Assignment weights and natural transition orbitals from the Casida equations

RESULT

A closed-shell defect in a gate oxide has N_o filled and N_v empty orbitals in the calculation. Each excitation ω is described by amplitudes X_ia and Y_ia for every pair of a filled orbital i and an empty orbital a. With w_ia = ε_a − ε_i and F the unit eigenvector of the Casida matrix, a local kernel gives

(1) F_ia² = X_ia² − Y_ia², with Σ F_ia² = 1.
(2) X_ia + Y_ia = √(w_ia/ω) F_ia, and the transition moment of a local operator o(r), such as a dipole component, is √2 Σ o_ia (X_ia + Y_ia).
(3) The singular value decomposition of X gives at most min(N_o, N_v) hole-particle pairs. They do not change when filled orbitals are rotated among themselves, or empty ones among themselves. The squared singular values sum to 1 + Σ Y_ia², which is 1 in the Tamm-Dancoff approximation (TDA), where Y = 0.

F_ia² is the assignment weight of the pair i→a. The hole and particle orbitals in (3) are the natural transition orbitals (NTOs).

CONVENTIONS AND STARTING EQUATIONS

Atomic units are used, so frequencies and energies share one unit. The orbitals φ are real spatial Kohn-Sham orbitals that diagonalise the ground-state Hamiltonian, and each filled one holds two electrons. All w_ia are positive. The excitations are singlets. N = N_o N_v is the number of pairs, sums run over pairs ia unless stated, and W is the diagonal matrix of the w_ia.

A spin-independent local potential v(r) e^(−iωt) plus its conjugate changes the density matrix P of each spin. Write x_ia = δP_ai and y_ia = δP_ia for the e^(−iωt) part. The equation of motion i dP/dt = [h, P], taken to first order, gives

(ω − w_ia) x_ia = δh_ia
(ω + w_ia) y_ia = −δh_ia.

The density change is δn = 2 Σ φ_i φ_a (x_ia + y_ia), the prefactor counting the two spins. With the adiabatic local kernel f = 1/|r − r′| + f_xc(r, r′), this gives δh = v + K(x + y), where

K_ia,jb = 2 ∫∫ φ_i(r) φ_a(r) f(r, r′) φ_j(r′) φ_b(r′) dr dr′.

K is real and symmetric. The starting equations are therefore

(S1) (w_ia − ω) x_ia + [K(x + y)]_ia = −v_ia
(S2) (w_ia + ω) y_ia + [K(x + y)]_ia = −v_ia.

For v = 0 their solutions with ω > 0 are the excitations, and x, y are then called X, Y. The ground state is taken to be stable, meaning that the matrix M = W + K + K is positive definite, and the excitation energies ω_n are taken to be distinct.

Transition moments are read from the Lehmann formula. For real many-body states and local operators O and V, the response of ⟨O⟩ at frequency ω is

(L) δ⟨O⟩ = −Σ_n 2ω_n O_n V_n / (ω_n² − ω²),

where O_n is the moment of O between the ground state and state n.

ROUTE 1: DIAGONALISE THE RESPONSE MATRIX

Step 1. Reduce to one symmetric matrix.
Let q = x + y and p = x − y. The sum and the difference of S1 and S2 are

M q − ω p = −2v
W p − ω q = 0.

The second gives p = ω W⁻¹ q. Insert it in the first, set q = W^½ z and multiply by W^½ from the left:

(Ω − ω²) z = W^½ (−2v), with Ω = W^½ M W^½.

Since M is symmetric and positive definite, so is Ω. It has N orthonormal eigenvectors F_n with Ω F_n = ω_n² F_n and ω_n > 0.

Step 2. Read off the moments.
Expanding z in these eigenvectors gives

q = −2 Σ_n W^½ F_n (F_nᵀ W^½ v) / (ω_n² − ω²).

For a local operator δ⟨O⟩ = 2 Σ o_ia q_ia, so

δ⟨O⟩ = −4 Σ_n (oᵀ W^½ F_n)(F_nᵀ W^½ v) / (ω_n² − ω²).

Comparison with L at each pole gives 2ω_n O_n V_n = 4 (oᵀ W^½ F_n)(vᵀ W^½ F_n) for all o and v. Up to one common sign per state,

O_n = √2 Σ o_ia √(w_ia/ω_n) F_ia.

Step 3. Find the weights.
At a free excitation q is proportional to W^½ F. Fix its scale by X + Y = √(w/ω) F, element by element. The relation p = ω W⁻¹ q then gives X − Y = √(ω/w) F. Step 2 has become result (2), and the product of the two relations is

(X_ia + Y_ia)(X_ia − Y_ia) = F_ia².

This is result (1), because F has unit length.

Step 4. Build the NTOs from a spectral theorem.
Arrange X as an N_o × N_v matrix. XXᵀ is symmetric and has no negative eigenvalue, so it has orthonormal eigenvectors u_k with eigenvalues σ_k². For σ_k > 0 define v_k = Xᵀu_k/σ_k. Then

v_kᵀ v_l = u_kᵀ XXᵀ u_l/(σ_k σ_l) = δ_kl.

If σ_k = 0, then |Xᵀu_k|² = 0. Inserting Σ_k u_k u_kᵀ = 1 in front of X gives

X = Σ_k σ_k u_k v_kᵀ, over σ_k > 0.

The u_k are orthonormal in N_o dimensions and the v_k in N_v dimensions, so there are at most min(N_o, N_v) terms. The hole orbital is Σ_i φ_i u_ik and its particle orbital is Σ_a φ_a v_ak.

Step 5. Check rotations and the sum.
Rotate the filled orbitals by an orthogonal matrix U and the empty ones by V. As a block of a density matrix, X becomes UᵀXV, and XXᵀ becomes Uᵀ(XXᵀ)U. The eigenvalues stay, and the eigenvectors become Uᵀu_k. In the rotated basis these coefficients describe the same hole orbital, since UUᵀ = 1. The same argument with XᵀX covers the particles. Finally

Σ_k σ_k² = tr XXᵀ = Σ X_ia² = 1 + Σ Y_ia²,

where the last step sums result (1).

Step 6. Take the TDA.
Dropping the coupling between x and y leaves (W + K) X = ωX and Y = 0. X is a unit eigenvector of a symmetric matrix, so the weights are X_ia² and Σ σ_k² = 1.

ROUTE 2: QUANTISE THE PAIRS AS OSCILLATORS

Step 1. Set up an oscillator system with the same response.
Give each pair a boson operator b_ia with [b_ia, b_jb†] = δ_ij δ_ab, and take

H = Σ w_ia b_ia† b_ia + ½ Σ K_ia,jb (b_ia + b_ia†)(b_jb + b_jb†).

Represent a local operator o(r) by Ô = √2 Σ o_ia (b_ia + b_ia†), and the perturbing potential likewise. The Heisenberg equation for the mean value β = ⟨b⟩ is

i dβ/dt = Wβ + K(β + β*) + √2 v(t).

The e^(−iωt) parts of β and β* obey S1 and S2 with β → √2 x and β* → √2 y. The mean of Ô is √2 Σ o_ia (β_ia + β_ia*), which becomes 2 Σ o_ia (x_ia + y_ia). The oscillators therefore have the same response as the electrons for every local o and v. By L they have the same transition moments, up to one common sign per state.

Step 2. Find the excited states.
With b = (Q + iP)/√2, H equals ½ PᵀWP + ½ QᵀMQ plus a constant. This form is positive definite, so by Williamson's theorem it is a set of N independent oscillators with frequencies ω_n > 0. The raising operator of one of them has the form

A† = Σ (X_ia b_ia† − Y_ia b_ia), with [H, A†] = ωA†.

Use [H, b†] = Wb† + K(b + b†) and [H, b] = −Wb − K(b + b†). Comparing coefficients gives

(ω − w_ia) X_ia = [K(X + Y)]_ia
(ω + w_ia) Y_ia = −[K(X + Y)]_ia.

These are S1 and S2 with v = 0, so X and Y are the same amplitudes as before.

Step 3. Normalise with a commutator.
The ground state |0⟩ obeys A|0⟩ = 0, because A|0⟩ would otherwise have an energy ω below it. The norm of A†|0⟩ is

⟨0|AA†|0⟩ = ⟨0|[A, A†]|0⟩ = Σ (X_ia² − Y_ia²).

A unit norm sets this sum to 1.

Step 4. Find the moments with a commutator.
In the same way

⟨0|ÔA†|0⟩ = ⟨0|[Ô, A†]|0⟩ = √2 Σ o_ia (X_ia + Y_ia).

Under commutation with H, the N operators A_n and the N operators A_n† have the eigenvalues −ω_n and ω_n, which are all distinct. They are therefore independent and span all b and b†. Thus Ô connects |0⟩ to the one-quantum states alone, and these moments account for every pole in L.

Step 5. Resolve the weights by pair.
Adding the two coefficient equations of Step 2 removes K:

ω (X_ia + Y_ia) = w_ia (X_ia − Y_ia).

Define F_ia = √(ω/w_ia) (X_ia + Y_ia). Then F_ia² = (X_ia + Y_ia)(X_ia − Y_ia), and Step 3 makes its sum 1. Subtracting the two equations gives M(X + Y) = ω(X − Y) = ω²W⁻¹(X + Y). In terms of F this reads W^½ M W^½ F = ω²F, so F is the Casida eigenvector.

Step 6. Build the NTOs by maximisation.
Define the function X(r, r′) = Σ X_ia φ_i(r) φ_a(r′). Among normalised functions h in the filled space and g in the empty space, look for the largest value of

T(h, g) = ∫∫ h(r) X(r, r′) g(r′) dr dr′.

The maximum σ₁ exists because the set of trial functions is closed and bounded in finite dimensions. Lagrange multipliers for the two norms give, at the maximum,

∫ X(r, r′) g₁(r′) dr′ = σ₁ h₁(r)
∫ h₁(r) X(r, r′) dr = σ₁ g₁(r′).

Hence T(h, g₁) = 0 for every h orthogonal to h₁, and T(h₁, g) = 0 for every g orthogonal to g₁. No cross terms remain, so the search can be repeated in the two orthogonal complements. It ends when the smaller space is used up, after min(N_o, N_v) steps, and

X(r, r′) = Σ_k σ_k h_k(r) g_k(r′).

The search refers to X(r, r′) and the two spaces, and to no basis in them. This proves the invariance. Integrating the square of X(r, r′) in both forms gives Σ σ_k² = Σ X_ia², which Step 3 turns into 1 + Σ Y_ia². Choosing h = φ_i and g = ±φ_a as trial functions also shows that σ₁² ≥ X_ia² for every pair.

Step 7. Take the TDA.
Dropping the terms bb and b†b† from H leaves A† = Σ X_ia b_ia†. The commutator then gives Σ X_ia² = 1, so Σ σ_k² = 1, and the moment is √2 Σ o_ia X_ia.

WHAT EACH ROUTE ASSUMES

Both routes assume:
- a closed-shell, stable ground state, real orbitals and distinct ω_n;
- a kernel that is adiabatic and local, so that K enters S1 and S2 alike and cancels in w(X − Y) = ω(X + Y);
- canonical orbitals for the pair-by-pair weights, since W must be diagonal;
- a local operator for the moments. If o_ai = −o_ia, the trace with δP contains x − y in place of x + y.

Route 1 further assumes:
- the spectral theorem for Ω and for XXᵀ;
- the Lehmann formula for the electrons, which sets the scale of X and Y.

Route 2 further assumes:
- that transition moments may be taken from any system with the same linear response, which again rests on the Lehmann formula;
- Williamson's theorem and the boson commutators, which set the scale of X and Y;
- the existence of a maximum in a finite-dimensional space.

WORKED MODEL: A BRIGHT STATE OF AN OXIDE DEFECT

All parameters here are assumed, and the results belong to the model. The defect has two filled levels, the second 0.6 eV below the first. Its three empty levels lie 3.0, 3.5 and 4.2 eV above the first filled level. The coupling is K_ia,jb = κ t_ia t_jb with κ = 1.0 eV, and the dipole elements are proportional to t_ia:

t_11 = 1.0, t_12 = 0.4, t_13 = −0.3
t_21 = 0.5, t_22 = 0.8, t_23 = 0.2

Here ΩF = ω²F reads (ω² − w_ia²) F_ia = 2κ √w_ia t_ia Σ √w_jb t_jb F_jb. A state with a non-zero sum on the right therefore has

F_ia ∝ √w_ia t_ia / (ω² − w_ia²), with 1 = 2κ Σ w_ia t_ia² / (ω² − w_ia²).

The highest root is ω = 5.435 eV. Its weights are:

pair 1→1: gap 3.0 eV, weight 0.199
pair 1→2: gap 3.5 eV, weight 0.053
pair 1→3: gap 4.2 eV, weight 0.075
pair 2→1: gap 3.6 eV, weight 0.092
pair 2→2: gap 4.1 eV, weight 0.454
pair 2→3: gap 4.8 eV, weight 0.127

Completeness of the F_n gives Σ_n ω_n [Σ t_ia (X + Y)_ia]² = Σ w_ia t_ia². This state carries a fraction 0.916 of that total. The fraction exceeds one half, so this is the brightest state of the model.

The matrix X, with two rows and three columns, has two singular values, with squares 0.784 and 0.252. Their sum is 1.0355, and Σ Y_ia² = 0.0355. The leading NTO pair holds a fraction 0.757 of the sum, more than the largest assignment weight, 0.454.

Now rotate the filled orbitals by π/6, so that the second becomes −sin(π/6) φ_1 + cos(π/6) φ_2. The squared singular values stay the same. The quantity X² − Y² for the pair 2→2 changes from 0.454 to 0.219. Assignment weights must therefore be quoted for canonical orbitals, while NTO pairs can be compared between calculations that use different orbital rotations.

Step 5 of Route 1 is illustrated by plotting the squared singular values and X² − Y² for the pair 2→2 against the rotation angle θ of the filled orbitals, for the state at ω = 5.435 eV with the empty orbitals and all model parameters held fixed. Both squared singular values stay level at every angle, while X² − Y² falls from 0.454 at θ = 0 to 0.219 at the marked angle π/6. At θ = π/2 the second filled orbital has become −φ_1, and the curve ends at the weight of the pair 1→2, 0.053.

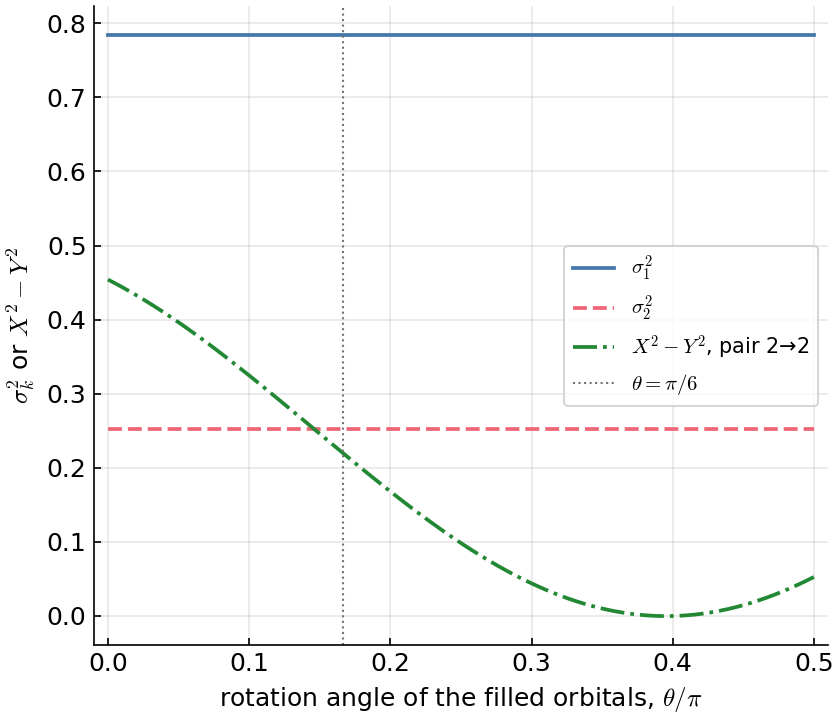

